# Crystalline cones and surface coverage in a growing amorphous film

A crystallite that grows faster than the amorphous film around it takes up a widening share of the surface. Its shape follows from a race between two growth fronts. The shape and the statistics of the seed positions then give the crystalline coverage as a function of film thickness.

## Premises and conventions

1. **Substrate.** The substrate is the plane $z=0$, wide enough for its edges to play no part. Deposition starts at time $t=0$.
2. **Seeds.** Point-like crystalline seeds lie on the substrate at $t=0$. Amorphous growth starts at the same moment on the rest of the substrate. Neither phase nucleates afresh at a later time.
3. **Isotropic advance.** In a time $dt$, each exposed surface element fills the empty space within a distance $v\,dt$ with its own phase. The net velocity $v$ is $v_a$ for amorphous and $v_c$ for crystalline surface, with $v_c>v_a>0$. Both are independent of time, position and surface orientation.
4. **Frozen solid.** Deposited material keeps its position and its phase. There is no surface diffusion and no crystallisation of buried material.
5. **Random placement.** Seeds are placed independently and uniformly, with mean number $N$ per unit area.

We write

$$k=\frac{v_c}{v_a}>1,\qquad h=v_a t .$$

The length $h$ is the film thickness where the surface is still amorphous. Angles are measured from the substrate normal. The **coverage** $X$ is the expected fraction of the surface that is crystalline in plan view, that is, in projection onto the substrate.

## Step 1: Arrival times of the two fronts

Put a single seed at the origin, and consider a point P at height $z$ and lateral distance $r$ from it. By premises 3 and 4, P takes the phase of the front that reaches it first.

Amorphous material descends from the substrate plane, and the shortest path from that plane to P is vertical. Crystalline material descends from the seed, and the shortest path from the seed to P is a straight ray. The earliest possible arrival times are therefore

$$t_a=\frac{z}{v_a},\qquad t_c=\frac{\sqrt{r^2+z^2}}{v_c}. \tag{1}$$

Each is a lower bound, which is attained if the other phase has not already filled part of the path. Step 2 checks this condition.

## Step 2: The cone

Let P lie at distance $\rho=\sqrt{r^2+z^2}$ from the seed and at polar angle $\varphi$, so that $z=\rho\cos\varphi$. Dividing the two times in Eq. (1) gives

$$\frac{t_c}{t_a}=\frac{\rho/v_c}{\rho\cos\varphi/v_a}=\frac{v_a}{v_c\cos\varphi}.$$

The distance $\rho$ cancels, so the same front leads along the whole of any ray from the seed. The crystal leads where $\cos\varphi>v_a/v_c$. The two fronts tie on a cone with its apex at the seed and half-angle

$$\boxed{\theta=\arccos\frac{v_a}{v_c}} \tag{2}$$

Both winning paths are unobstructed:

- If P is inside the cone, every point on the ray from the seed to P has the same $\varphi<\theta$. The amorphous front cannot reach any of these points first, so the crystal arrives at P at time $t_c$.
- If P is outside the cone, every point vertically below it has the same $r$ and a smaller $z$, and is also outside. The crystal cannot reach any of these points first, so the amorphous front arrives at P at time $t_a$.

The crystal thus fills the cone, and amorphous material fills the space around it. From $\cos\theta=1/k$,

$$\tan^2\theta=\frac{1}{\cos^2\theta}-1=k^2-1. \tag{3}$$

## Step 3: The surface of one crystallite

The surface at time $t$ consists of the points whose arrival time equals $t$. Outside the cone this is the plane $z=h$. Inside, it is a spherical cap centred on the seed, with radius $v_ct=kh$ and height

$$H(r)=\sqrt{k^2h^2-r^2}. \tag{4}$$

The cap meets the plane where $H=h$. Its rim radius $R$, and the height $b=H(0)-h$ of its top above the amorphous surface, are

$$R=h\sqrt{k^2-1}=h\tan\theta,\qquad b=(k-1)\,h. \tag{5}$$

The rim therefore spreads sideways at the constant speed $dR/dt=\sqrt{v_c^2-v_a^2}$. Differentiating Eq. (4) gives the slope $-r/H$, which at the rim is $-R/h=-\tan\theta$. The cap meets the flat surface at an inclination equal to the cone half-angle.

Equation (5) can be inverted. Since $b^2/R^2=(k-1)/(k+1)$,

$$k=\frac{R^2+b^2}{R^2-b^2}. \tag{6}$$

The height profile of one isolated cap thus fixes the velocity ratio without a cross-section.

## Step 4: Many seeds

All seeds start together and grow at the same speed. Among them, the first to reach a point is the nearest one. Let $d$ be the lateral distance from that point to its nearest seed. The arrival times are those of Eq. (1) with $r$ replaced by $d$.

Neighbouring crystals do not obstruct the winning paths. The region nearest to a given seed is bounded by vertical planes that bisect the lines to the other seeds. It is an intersection of half-spaces and hence convex, so a ray from the seed to any point of the region stays inside it. Along a vertical path $d$ is constant, so a point outside all cones has nothing but amorphous material below it. The argument of Step 2 therefore carries over.

It follows that the surface above a given substrate position is crystalline when

$$d<R=h\tan\theta .$$

In plan view, the crystalline area is the union of discs of radius $R$ centred on the seeds. Where two discs overlap, the crystals meet at a vertical boundary and the shared area counts once.

## Step 5: The coverage

A position is still amorphous if the disc of radius $R$ around it contains no seed. Place $M$ seeds on a large area $A$, with $M/A=N$. By premise 5, each seed misses the disc with probability $1-\pi R^2/A$, independently of the others. The probability that all miss is the product of these factors. Taking the area to infinity at fixed $N$,

$$P_0=\lim_{M\to\infty}\left(1-\frac{\pi NR^2}{M}\right)^{M}=\exp\left(-\pi NR^2\right). \tag{7}$$

This probability is the same at every position, so it equals the expected amorphous area fraction. The coverage is $1-P_0$. Inserting $R$ from Eq. (5) gives, under premises 1 to 5,

$$\boxed{X(h)=1-\exp\left[-\pi N h^2\left(\frac{v_c^2}{v_a^2}-1\right)\right]} \tag{8}$$

Define a characteristic thickness $h_0$ and a reduced thickness $u$:

$$h_0=\frac{1}{\sqrt{\pi N\,(k^2-1)}},\qquad u=\frac{h}{h_0},\qquad X=1-e^{-u^2}. \tag{9}$$

The exponent $u^2=\pi NR^2$ is the summed disc area per unit substrate area, with overlaps counted repeatedly. Expanding gives $X=u^2-u^4/2+\dots$, so coverage starts quadratically in thickness, and the second term is the leading correction for overlap.

## Step 6: Consequences for process control

**Thickness limit.** Solving Eq. (9) for the thickness at which the coverage reaches a chosen value $X_*$ gives

$$h_*=h_0\sqrt{-\ln(1-X_*)}. \tag{10}$$

Because $h_0\propto N^{-1/2}$, doubling this thickness at fixed $k$ requires one quarter of the seed density.

**Separating the parameters.** A plot of $-\ln(1-X)$ against $h^2$ is a straight line through the origin with slope $\pi N(k^2-1)$. Coverage data fix this product. With $k$ from Eq. (6), the slope yields $N$.

**Sensitivity.** At fixed $N$ and $h$, logarithmic differentiation of $u^2=\pi Nh^2(k^2-1)$ gives

$$\frac{\partial\ln u^2}{\partial\ln k}=\frac{2k^2}{k^2-1}=\frac{2}{\sin^2\theta}. \tag{11}$$

The narrower the cone, the larger the relative response of the exponent to a drift in the velocity ratio.

**Buried crystalline fraction.** By premise 4, a horizontal section at height $z\le h$ preserves the pattern that the surface had when the amorphous thickness was $z$. Its crystalline fraction is $X(z)$. The crystalline volume fraction of the slab $0<z<h$, which excludes the protruding caps, is the average

$$f=\frac1h\int_0^h X(z)\,dz=\frac1u\int_0^u\left(1-e^{-s^2}\right)ds=1-\frac{\sqrt{\pi}}{2u}\,\operatorname{erf}u, \tag{12}$$

where $s=z/h_0$ and erf is the error function. Since $X(z)$ increases with height, $f<X(h)$. For small $u$ the integrand tends to $s^2$, so $f\to u^2/3$, one third of the surface coverage.

## Numerical illustration: a silicon-germanium plasma film

Take a model silicon-germanium film of uniform composition, deposited from a plasma under premises 1 to 5. The assumed parameters are $v_a$ = 0.20 nm/s, $v_c$ = 0.22 nm/s and a sparse seed density $N$ = 1.0 × 10⁹ cm⁻². This density corresponds to one seed, on average, per square of side 316 nm. Composition and plasma conditions enter through these three parameters, and the results are those of the model.

The velocity ratio is $k$ = 1.10. Growth to an amorphous thickness $h$ = 200 nm takes 1000 s and gives the following values.

| Quantity | Equation | Value |
|---|---|---|
| Cone half-angle $\theta$ | (2) | 24.6° |
| Rim radius $R$ of an isolated cap | (5) | 91.7 nm |
| Cap height $b$ | (5) | 20 nm |
| Characteristic thickness $h_0$ | (9) | 389 nm |
| Summed disc area per unit area, $u^2$ | (9) | 0.264 |
| Surface coverage $X$ | (8) | 23.2 % |
| Crystalline volume fraction $f$ | (12) | 8.14 % |

The surface coverage is more than twice the crystalline fraction of the slab beneath it. The sensitivity of Eq. (11) is 11.5: raising $v_c$ by 1 % at fixed $v_a$, $N$ and $h$ lifts the coverage from 23.2 % to 25.5 %.

If the surface is to stay below a crystalline coverage of 5 %, Eq. (10) limits the amorphous thickness to 88.2 nm at the original velocities. To meet the same limit at the full 200 nm, the seed density must fall to $N=-\ln(1-X_*)/(\pi R^2)$, which is 1.94 × 10⁸ cm⁻².

The plot below shows the coverage $X$ of Eq. (8) and the volume fraction $f$ of Eq. (12) against thickness for $k$ = 1.10 and the original $N$ = 1.0 × 10⁹ cm⁻², together with the coverage when $v_c$ is raised by 1 %. At the original velocities the coverage starts quadratically, crosses the limit of 5 % at 88.2 nm and levels off towards full coverage well beyond $h_0$ = 389 nm; the faster crystal reaches each coverage in a thinner film. The volume fraction lags behind throughout, because it averages over the less crystalline material buried below.

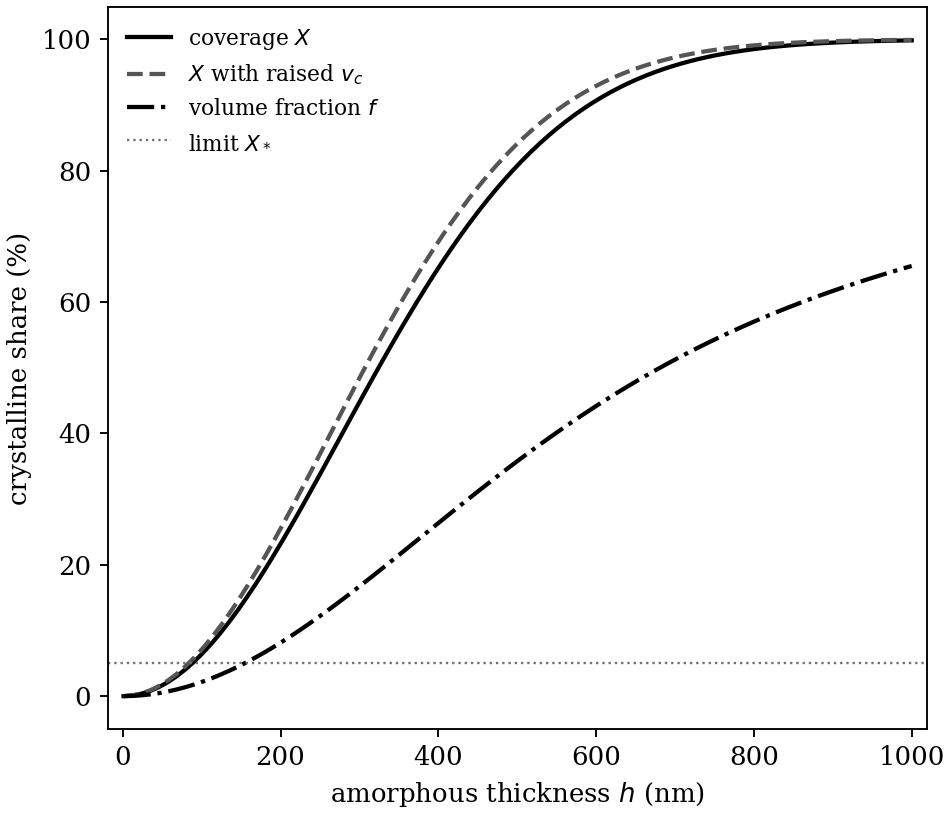

